ENERGY DENSITIES AT A BOND CRITICAL POINT FROM THE DENSITY ALONE

Result to be derived, in atomic units (ħ = mₑ = e = 1, lengths in a₀, energies in Eₕ), at a point with ∇ρ = 0:

G = c ρ^(5/3) + (1/6)∇²ρ
V = −2c ρ^(5/3) − (1/12)∇²ρ
H = G + V = (1/12)∇²ρ − c ρ^(5/3)
c = (3/10)(3π²)^(2/3)

Here ρ is the electron number density, G the positive kinetic energy density, V the virial field and H the total energy density.

1. PREMISES AND DEFINITIONS

P1. The one-particle density matrix is γ(r,r′) = Σᵢ nᵢ φᵢ(r)φᵢ(r′), with real orbitals φᵢ and occupations nᵢ ≥ 0. The density is ρ(r) = γ(r,r).

P2. For the gradient expansion (sections 3 to 5), the orbitals are eigenfunctions of one local Hamiltonian h = −½∇² + v(r), hφᵢ = εᵢφᵢ. Each orbital below the chemical potential μ holds two electrons; those above are empty.

P3. The potential v is smooth. Terms are ordered by their number of gradients, and those with more than two are dropped. The expansion is inverted from β to μ term by term, at points where w(r) = μ − v(r) > 0.

Two kinetic energy densities are defined:

(1) G = ½ Σᵢ nᵢ |∇φᵢ|²
(2) K = −½ Σᵢ nᵢ φᵢ∇²φᵢ

The stress tensor is defined with ∂ acting on r and ∂′ on r′, after which r′ is set equal to r:

(3) σₐᵦ = ¼(∂ₐ∂ᵦ + ∂′ₐ∂′ᵦ − ∂ₐ∂′ᵦ − ∂′ₐ∂ᵦ) γ(r,r′)

The virial field is its trace, V = Tr σ.

2. THE LOCAL VIRIAL RELATION

This section uses P1 and the definitions, without P2 or P3.

Step 2a. Differentiate ρ = Σᵢ nᵢφᵢ² twice:

∇²ρ = 2 Σᵢ nᵢ (|∇φᵢ|² + φᵢ∇²φᵢ) = 4(G − K).

Therefore

(4) K = G − ¼∇²ρ.

Step 2b. Take the trace of (3):

V = ¼(∇² + ∇′² − 2∇·∇′)γ at r′ = r.

The first two terms give ½ Σᵢ nᵢφᵢ∇²φᵢ = −K. The last gives −½ Σᵢ nᵢ|∇φᵢ|² = −G. So V = −K − G, and with (4)

(5) 2G + V = ¼∇²ρ.

Step 2c. Add G and V:

(6) H = G + V = ¼∇²ρ − G = −K.

Meaning of V. If the flux of ∇ρ through a distant surface vanishes, the integral of (5) over space gives ∫V = −2∫G. Take the interacting density matrix of an isolated Coulomb system in a stationary state, with no forces on its nuclei. The virial theorem then identifies −2∫G with the total potential energy, and V is a potential energy density in this integrated sense. Under P2, G and V are the same expressions evaluated with the orbitals of h.

Equation (5) is one relation between two unknowns, G and V. A second relation, G as a function of ρ and its derivatives, comes from the gradient expansion.

3. THE BLOCH DENSITY TO SECOND ORDER

Define, for β > 0,

(7) Z(r,β) = Σᵢ φᵢ(r)² e^(−βεᵢ) = ⟨r|e^(−βh)|r⟩,

where the sum runs over all eigenfunctions. Inserting the plane-wave form of the delta function gives

(8) Z = ∫ d³k/(2π)³ e^(−ik·r) [e^(−βh) e^(ik·r)].

Step 3a. Write the bracket as

F = e^(ik·r) e^(−β(k²/2 + v)) W(r,k,β), with W = 1 at β = 0.

F obeys ∂F/∂β = ½∇²F − vF. The gradient of the logarithm of the prefactor is q = ik − β∇v, with

q·q = −k² − 2iβ k·∇v + β²|∇v|²,
∇·q = −β∇²v.

For a prefactor E with ∇E = qE, ∇²(EW) = E[(q·q + ∇·q)W + 2q·∇W + ∇²W]. The terms −½k² and −v cancel on both sides, which leaves

(9) ∂W/∂β = [−iβ k·∇v + ½β²|∇v|² − ½β∇²v] W + (ik − β∇v)·∇W + ½∇²W.

Step 3b. Put W = 1 + W₁ + W₂, where the index counts gradients.

First order: ∂W₁/∂β = −iβ k·∇v, so

W₁ = −(i/2)β² k·∇v.

Second order: the terms −β∇v·∇W₁ and ½∇²W₁ carry three gradients and drop out. What remains is

∂W₂/∂β = ½β²|∇v|² − ½β∇²v − iβ(k·∇v)W₁ + ik·∇W₁
= ½β²|∇v|² − ½β∇²v − ½β³(k·∇v)² + ½β²(k·∇)²v.

Integration from β = 0 gives

(10) W₂ = (β³/6)|∇v|² − (β²/4)∇²v − (β⁴/8)(k·∇v)² + (β³/6)(k·∇)²v.

Step 3c. Integrate over k with the weight e^(−βk²/2). The norm is ∫ d³k/(2π)³ e^(−βk²/2) = (2πβ)^(−3/2). The averages are ⟨kₐ⟩ = 0 and ⟨kₐkᵦ⟩ = δₐᵦ/β. Thus W₁ averages to zero, and the coefficients in W₂ combine as

|∇v|²: β³(1/6 − 1/8) = β³/24,
∇²v: β²(−1/4 + 1/6) = −β²/12.

Hence

(11) Z = (2πβ)^(−3/2) e^(−βv) [1 − (β²/12)∇²v + (β³/24)|∇v|²].

Check on a solvable case. For v = ½ω²x² in one dimension, Mehler's formula gives

Z = [ω/(2π sinh ωβ)]^(1/2) exp[−ωx² tanh(ωβ/2)].

Hold y = ωx fixed and expand in ω. The square root contributes the factor 1 − ω²β²/12, and the exponential contributes e^(−βy²/2)(1 + ω²β³y²/24). With ∇²v = ω² and |∇v|² = ω²y², these are the two corrections in (11). The norm is (2πβ)^(−1/2) in one dimension.

4. FROM β TO THE CHEMICAL POTENTIAL

Step 4a. An occupation step has the Laplace transform

∫ dμ e^(−βμ) θ(μ − ε) = e^(−βε)/β.

With two electrons per orbital, the transform of ρ with respect to μ is therefore (2/β)Z.

For K, the eigenvalue equation gives −½∇²φᵢ = (εᵢ − v)φᵢ, so that K = Σᵢ nᵢ(εᵢ − v)φᵢ². A factor εᵢ in the sum (7) is produced by −∂/∂β. The transform of K is therefore (2/β)(−∂/∂β − v)Z.

Step 4b. The inverse transform of β^(−s)e^(−βv) is w^(s−1)/Γ(s) for s > 0 and w > 0. For β^(1/2)e^(−βv), write β^(1/2) = β·β^(−1/2). At w > 0 the extra factor β is a derivative with respect to μ, so the inverse is

d/dw [w^(−1/2)/√π] = −w^(−3/2)/(2√π).

Step 4c. Density. From (11),

(2/β)Z = 2(2π)^(−3/2) e^(−βv) [β^(−5/2) − (∇²v/12)β^(−1/2) + (|∇v|²/24)β^(1/2)].

Let A = 2√2/(3π²). Then 2(2π)^(−3/2)/√π = (3/4)A, and with Γ(5/2) = 3√π/4

(12) ρ = A[w^(3/2) − (1/16)w^(−1/2)∇²v − (1/64)w^(−3/2)|∇v|²].

Step 4d. Kinetic energy density. Applying −∂/∂β − v to (11) cancels v against the derivative of e^(−βv). The powers β^(−3/2), β^(1/2) and β^(3/2) acquire the factors 3/2, −1/2 and −3/2 and lose one power of β:

(2/β)(−∂/∂β − v)Z = 2(2π)^(−3/2) e^(−βv) [(3/2)β^(−7/2) + (∇²v/24)β^(−3/2) − (|∇v|²/16)β^(−1/2)].

With Γ(7/2) = 15√π/8, Γ(3/2) = √π/2 and Γ(1/2) = √π,

(13) K = A[(3/5)w^(5/2) + (1/16)w^(1/2)∇²v − (3/64)w^(−1/2)|∇v|²].

Consistency. Raising μ by dμ adds electrons whose local kinetic energy in the sense of K is w each, so ∂K/∂μ = w ∂ρ/∂μ. Equations (12) and (13) satisfy this term by term.

5. ELIMINATION OF THE POTENTIAL

Since μ is constant, ∇v = −∇w and ∇²v = −∇²w.

Step 5a. The constant c satisfies cA^(2/3) = 3/5, because A^(2/3) = 2/(3π²)^(2/3). Write (12) as ρ = Aw^(3/2)(1 + δ), with

δ = (1/16)w^(−2)∇²w − (1/64)w^(−3)|∇w|².

To second order, (1 + δ)^(5/3) = 1 + 5δ/3, so

(14) cρ^(5/3) = A[(3/5)w^(5/2) + (1/16)w^(1/2)∇²w − (1/64)w^(−1/2)|∇w|²].

Subtract this from (13):

(15) K − cρ^(5/3) = −A[(1/8)w^(1/2)∇²w + (1/32)w^(−1/2)|∇w|²].

Step 5b. The right side is already of second order, so the leading density ρ = Aw^(3/2) suffices to re-express it:

|∇ρ|²/ρ = (9/4)A w^(−1/2)|∇w|²,
∇²ρ = A[(3/2)w^(1/2)∇²w + (3/4)w^(−1/2)|∇w|²].

The second line gives

−(1/8)A w^(1/2)∇²w = −(1/12)∇²ρ + (1/16)A w^(−1/2)|∇w|².

The total coefficient of A w^(−1/2)|∇w|² is 1/16 − 1/32 = 1/32. Multiplication by 4/9 converts it into the coefficient 1/72 of |∇ρ|²/ρ:

(16) K = cρ^(5/3) + (1/72)|∇ρ|²/ρ − (1/12)∇²ρ.

Step 5c. Add ¼∇²ρ according to (4):

(17) G = cρ^(5/3) + (1/72)|∇ρ|²/ρ + (1/6)∇²ρ.

The Laplacian term changes sign between K and G because −1/12 + 1/4 = 1/6.

6. THE BOND CRITICAL POINT

A bond critical point is a point with ∇ρ = 0 at which the Hessian of ρ has two negative eigenvalues λ₁, λ₂ and one positive eigenvalue λ₃. Its Laplacian ∇²ρ = λ₁ + λ₂ + λ₃ can have either sign.

The middle term of (17) vanishes there. With (5) and (6),

(18) G = cρ^(5/3) + (1/6)∇²ρ
(19) V = ¼∇²ρ − 2G = −2cρ^(5/3) − (1/12)∇²ρ
(20) H = ¼∇²ρ − G = (1/12)∇²ρ − cρ^(5/3)

Two numbers, ρ and ∇²ρ at the point, fix all three energy densities.

7. THE RATIO |V|/G

Relations free of the expansion. Let G > 0 and V < 0. Then |V| = −V, and (5) and (6) give

(21) |V|/G = 2 − ∇²ρ/(4G),
(22) H/G = 1 − |V|/G.

It follows that

∇²ρ = 0 if and only if |V|/G = 2,
H = 0 if and only if |V|/G = 1.

These equivalences rest on P1 and the definitions, not on P2 or P3.

Relations within the expansion. Let τ = cρ^(5/3) and x = ∇²ρ/τ. Equations (18) to (20) become

G = τ(1 + x/6), V = −τ(2 + x/12), H = τ(x/12 − 1),

(23) |V|/G = (24 + x)/(12 + 2x).

The condition G > 0 requires x > −6, which also ensures V < 0. For x < −6 the truncated formula gives G < 0, in conflict with G ≥ 0 from (1), so (23) is used for x > −6.

The derivative of (23) is −36/(12 + 2x)², so the ratio falls steadily as x grows. This yields three ranges:

−6 < x < 0: ∇²ρ < 0, H < 0, |V|/G > 2
0 < x < 12: ∇²ρ > 0, H < 0, 1 < |V|/G < 2
x > 12: ∇²ρ > 0, H > 0, 1/2 < |V|/G < 1

The middle range is called intermediate here. Its upper edge lies at ∇²ρ = 12cρ^(5/3), a condition on the density alone.

Compared with the limits 2 and 1, the ratio |V|/G from (23), plotted against x, crosses the first at x = 0, where ∇²ρ changes sign, and the second at x = 12, where H changes sign. No other parameter enters. The curve is steep at negative x and flattens towards large x, so the ratio changes little around the upper edge of the intermediate range.

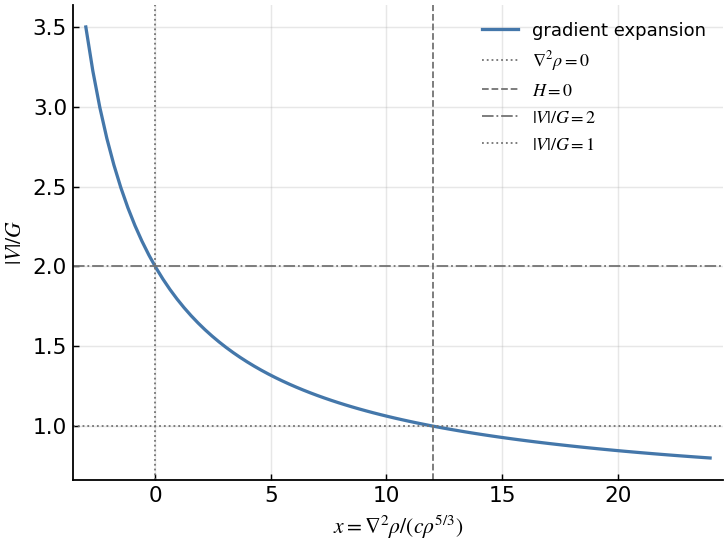

8. ILLUSTRATION: A MODEL Si–O BOND IN QUARTZ

The model bond is specified by assumed values at its critical point:

ρ = 1.0 Å⁻³ (assumed)
λ₁ = λ₂ = −6 Å⁻⁵ (assumed)
λ₃ = 30 Å⁻⁵ (assumed)

The results below belong to this model.

Laplacian: ∇²ρ = λ₁ + λ₂ + λ₃ = 18 Å⁻⁵.

Conversion to atomic units multiplies ρ by a₀³ and ∇²ρ by a₀⁵, with a₀ in Å:

ρ = 0.1482 a₀⁻³
∇²ρ = 0.7469 a₀⁻⁵

With c = 2.871, the local term is τ = cρ^(5/3) = 0.1191 Eₕ/a₀³. Equations (18) to (20) give

G = 0.2436 Eₕ/a₀³ = 44.7 eV/Å³
V = −0.3005 Eₕ/a₀³ = −55.2 eV/Å³
H = −0.05690 Eₕ/a₀³ = −10.4 eV/Å³

The reduced Laplacian is x = 6.27, and the ratio is |V|/G = 1.23. Since 0 < x < 12, the model bond lies in the intermediate range: its Laplacian is positive while its total energy density is negative.

At the same ρ, H would change sign at ∇²ρ = 12τ, which is 34.5 Å⁻⁵. The assumed Laplacian lies below this value, in agreement with H < 0.